# Critical fraction of the limiting current for complete levelling

**Claim.** Let $u=i/i_L$ be the fraction of the limiting current and $m>0$ the inhibition exponent of the leveller. Under the premises below, every small ripple of finite wavelength decays if and only if

$$u\le u_c=\frac{m}{1+m}.$$

For $u>u_c$, all ripples longer than a cut-off wavelength grow.

## 1. Premises and conventions

- **Geometry.** The bath lies above the deposit. In the frame of the mean front, the surface is $z=h(x,t)=a(t)\cos kx$, with $k>0$. A positive $h$ is a protrusion into the bath. The amplitude is small: $ka\ll1$ and $a/\delta\ll1$.
- **Diffusion layer.** Its outer edge is the flat plane $z=\delta$, which moves with the mean front. Metal ion and leveller share this $\delta$. At the edge their concentrations have the bulk values $c_b$ and $b_b$.
- **Transport.** Both species move by diffusion alone, with diffusivities $D$ and $D_b$. The fields are quasi-steady and obey Laplace's equation. The velocity of the front is left out of the transport equations.
- **Leveller.** It is consumed as fast as it arrives, so $b=0$ on the surface. Its flux to the surface is $q$.
- **Deposition.** The metal flux into the deposit is
$$N=k_r\,c_s\,q^{-m},\tag{1}$$
where $c_s$ is the metal ion concentration at the surface. The factor $k_r$ contains the electrode potential and is uniform along the surface. It does not depend on curvature, so capillarity is absent.
- **Current.** All current deposits metal from one kind of ion, so $i\propto N$.

Fluxes towards the deposit are positive: $N=D\,\partial c/\partial n$ and $q=D_b\,\partial b/\partial n$, with $n$ pointing into the bath. To first order in $a$, $\partial/\partial n=\partial/\partial z$, because the tilt of the normal enters through products of two small quantities.

## 2. Flat front

For $h=0$ both profiles are linear:

$$b_0=b_b\frac{z}{\delta},\qquad q_0=\frac{D_b b_b}{\delta},\qquad N_0=\frac{D(c_b-c_{s0})}{\delta}.$$

The limiting flux belongs to $c_{s0}=0$ and equals $Dc_b/\delta$. Hence

$$u=1-\frac{c_{s0}}{c_b},\qquad c_{s0}=(1-u)c_b,\qquad G\equiv\frac{\partial c_0}{\partial z}=\frac{u c_b}{\delta}.$$

The ratio of this gradient to the surface concentration is

$$\frac{G}{c_{s0}}=\frac{s}{\delta},\qquad s\equiv\frac{u}{1-u}.\tag{2}$$

## 3. Leveller flux on a ripple

A solution of Laplace's equation that varies as $\cos kx$ and vanishes at $z=\delta$ is

$$f(x,z)=\cos kx\;\frac{\sinh k(\delta-z)}{\sinh k\delta}.$$

At $z=0$ it equals $\cos kx$, and its slope there is

$$\left.\frac{\partial f}{\partial z}\right|_{0}=-K\cos kx,\qquad K\equiv k\coth k\delta.$$

Write $b=b_0+\beta f$. On the displaced surface, to first order,

$$0=b(x,h)=\left(\frac{b_b}{\delta}a+\beta\right)\cos kx\quad\Rightarrow\quad \beta=-\frac{b_b}{\delta}a.$$

The slope of $b_0$ is constant, so the change of flux comes from $\beta f$ alone:

$$\frac{q_1}{q_0}=Ka\cos kx.\tag{3}$$

A protrusion receives more leveller. The values of $D_b$ and $b_b$ cancel in this relative change.

## 4. Metal flux on a ripple

Write $c=c_0+\gamma f$. The first-order changes of surface concentration and diffusive flux are

$$c_{s1}=(Ga+\gamma)\cos kx,\qquad N_1=-DK\gamma\cos kx.\tag{4}$$

Linearising the logarithm of (1) gives

$$\frac{N_1}{N_0}=\frac{c_{s1}}{c_{s0}}-m\frac{q_1}{q_0}.\tag{5}$$

Set $N_1/N_0=r\,a\cos kx$. Since $N_0=DG$, (4) gives $\gamma=-Gra/K$. Insert this, (2) and (3) into (5):

$$r=\frac{s}{\delta}\left(1-\frac rK\right)-mK.$$

Collect the terms in $r$:

$$r\left(1+\frac{s}{K\delta}\right)=\frac s\delta-mK
\quad\Rightarrow\quad
r=\frac{K\,(s/\delta-mK)}{K+s/\delta}.\tag{6}$$

The first term in the numerator is the better metal supply of a protrusion. The second is its stronger inhibition.

The ripple has zero mean over a wavelength, so the mean current is unchanged to first order. Equation (6) therefore holds both at fixed potential and at fixed mean current.

## 5. Growth rate

Let $\Omega$ be the deposit volume per mole of metal. The flat front advances at $v_0=\Omega N_0$. To first order the vertical and normal velocities agree, so in the mean-front frame $\partial h/\partial t=\Omega N_1$. Thus $\dot a=\sigma a$ with $\sigma=v_0r$. In dimensionless form,

$$\Gamma\equiv\frac{\sigma\delta}{v_0}=\frac{X(s-mX)}{X+s},\qquad X\equiv K\delta=k\delta\coth k\delta.\tag{7}$$

Since $X$, $s$ and $v_0$ are positive, the sign of $\sigma$ is the sign of $s-mX$.

## 6. The criterion

Put $y=k\delta$. Then

$$\frac{d}{dy}(y\coth y)=\frac{\sinh 2y-2y}{2\sinh^2y}>0\quad(y>0),\qquad \lim_{y\to0}y\coth y=1.$$

So $X$ rises continuously from 1, which it approaches for long waves, and it grows without bound for short waves. Two cases follow.

- **$s\le m$.** Since $X>1$ at every finite wavelength, $s-mX<0$. Every ripple decays.
- **$s>m$.** There is one cut-off $k_c>0$ with
$$k_c\delta\coth k_c\delta=\frac sm.\tag{8}$$
Ripples with $k<k_c$ grow, and those with $k>k_c$ decay.

The condition $s\le m$ reads $u\le m(1-u)$, which gives

$$\boxed{\,\frac{i}{i_L}\le\frac{m}{1+m}\,}$$

Read the other way, a chosen $u$ requires an exponent $m\ge u/(1-u)$.

## 7. Long-wave limit by a second route

Setting $X=1$ in (7) gives

$$\Gamma_0=\frac{s-m}{1+s}=u-m(1-u)=(1+m)(u-u_c).\tag{9}$$

The same result follows without solving Laplace's equation on a ripple. For $k\delta\to0$, each part of the surface acts as a flat front with local layer thickness $\ell=\delta-h$. Eliminating $c_s$ between diffusion and (1) gives

$$N(\ell)=\frac{c_b}{\ell/D+B\ell^{-m}},\qquad B=\frac{(D_bb_b)^m}{k_r}.$$

The fraction of the limiting flux is $u=(\ell/D)/(\ell/D+B\ell^{-m})$. Differentiation gives

$$\frac{d\ln N}{d\ln\ell}=-\frac{\ell/D-mB\ell^{-m}}{\ell/D+B\ell^{-m}}=-\left[u-m(1-u)\right].$$

A protrusion shortens $\ell$ by $h$, so its relative gain in flux is $[u-m(1-u)]\,h/\delta$, in agreement with (9). The threshold is the maximum of $N(\ell)$. In a thicker layer than that of the maximum, a protrusion gains flux. In a thinner one it loses flux.

## 8. Which ripple changes fastest?

From (7),

$$\frac{d\Gamma}{dX}=\frac{s^2-2msX-mX^2}{(X+s)^2}.$$

The numerator falls with $X$ and vanishes at $X_*=s\left(\sqrt{1+1/m}-1\right)$. If $X_*\le1$, which is equivalent to

$$s\le m+\sqrt{m^2+m},\tag{10}$$

then $\Gamma$ falls steadily from $\Gamma_0$ as the wavelength shortens. Two consequences follow:

- Below the threshold, (10) is satisfied because $s<m$. Long ripples decay most slowly, and every ripple decays at a rate above $(1+m)(u_c-u)v_0/\delta$.
- Above the threshold, as long as (10) holds, the growth rate approaches its upper bound $\Gamma_0v_0/\delta$ for long waves. At larger $s$ the maximum moves to the finite wavelength set by $X=X_*$.

## 9. Illustration: a model tin-silver bump bath at high speed

**Model.** Tin(II) carries the current, with charge number 2. The contribution of silver to current and volume is left out. The plated area is treated as a laterally unbounded front. Assumed parameters are:

- tin(II) concentration $c_b=$ 1000 mol/m³
- diffusivity $D=$ 5 × 10⁻¹⁰ m²/s
- shared layer thickness $\delta=$ 20 µm
- inhibition exponent $m=$ 0.5

**Threshold.** With Faraday's constant $F$,

$$i_L=\frac{2FDc_b}{\delta}.$$

This gives $i_L=$ 4820 A/m². The critical fraction is $u_c=$ 0.333, so the critical current density is $u_ci_L=$ 1610 A/m².

**Two operating points.** Take current densities of 1200 and 2000 A/m², and follow a ripple of wavelength 200 µm while a thickness $H=$ 40 µm is plated. The parameters $\delta$, $m$ and $u$ stay constant, and the amplitude stays in the linear range. The plating time is $H/v_0$, so

$$\frac{a_{\rm end}}{a_{\rm start}}=\exp\left(\frac{\Gamma H}{\delta}\right).$$

For this ripple $k\delta=$ 0.628 and $X=$ 1.13. Equations (7) and (9) give:

| Quantity | Lower current | Higher current |
|---|---:|---:|
| $i$ (A/m²) | 1200 | 2000 |
| $u=i/i_L$ | 0.249 | 0.415 |
| $s=u/(1-u)$ | 0.331 | 0.708 |
| $\Gamma_0$, long-wave limit | −0.127 | 0.122 |
| $\Gamma$ of the chosen ripple | −0.180 | 0.0885 |
| $a_{\rm end}/a_{\rm start}$ | 0.697 | 1.19 |

The lower current lies below the threshold, and the model front levels at all finite wavelengths. The higher current lies above it. Equation (8) then gives a cut-off wavelength $2\pi/k_c=$ 108 µm. The chosen ripple is longer than this and grows. To restore complete levelling at the higher current with the same $i_L$, the exponent would have to be at least 0.708. These figures are results of the model with its assumed parameters.

At the lower current $\Gamma$ stays negative at every wavelength shown, while at the higher current it changes sign at the cut-off and is positive for longer ripples. Between them, the curve for the critical current approaches zero from below as the wavelength grows. The curves show (7) against the ripple wavelength for $i=$ 1200, 1610 and 2000 A/m², with $\delta=$ 20 µm, $m=$ 0.5 and the same $i_L$ throughout.

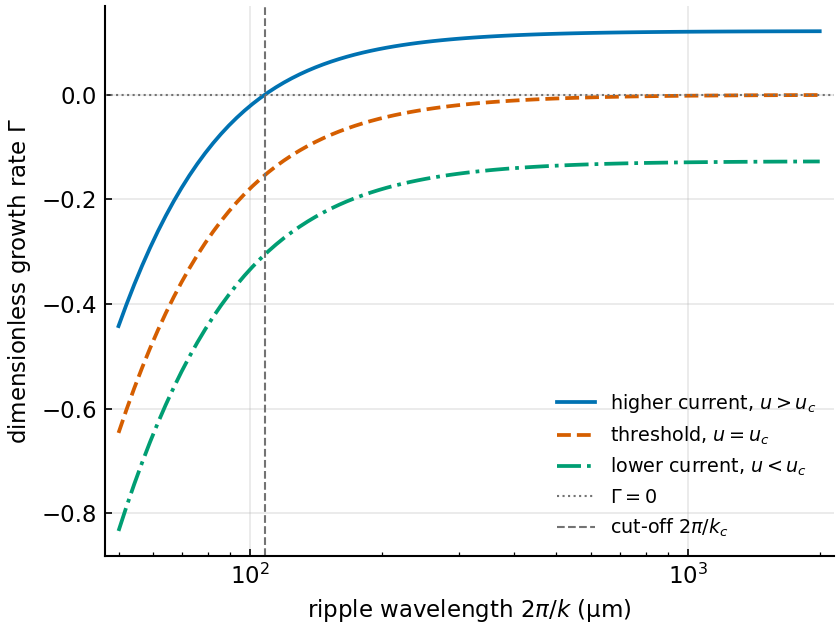

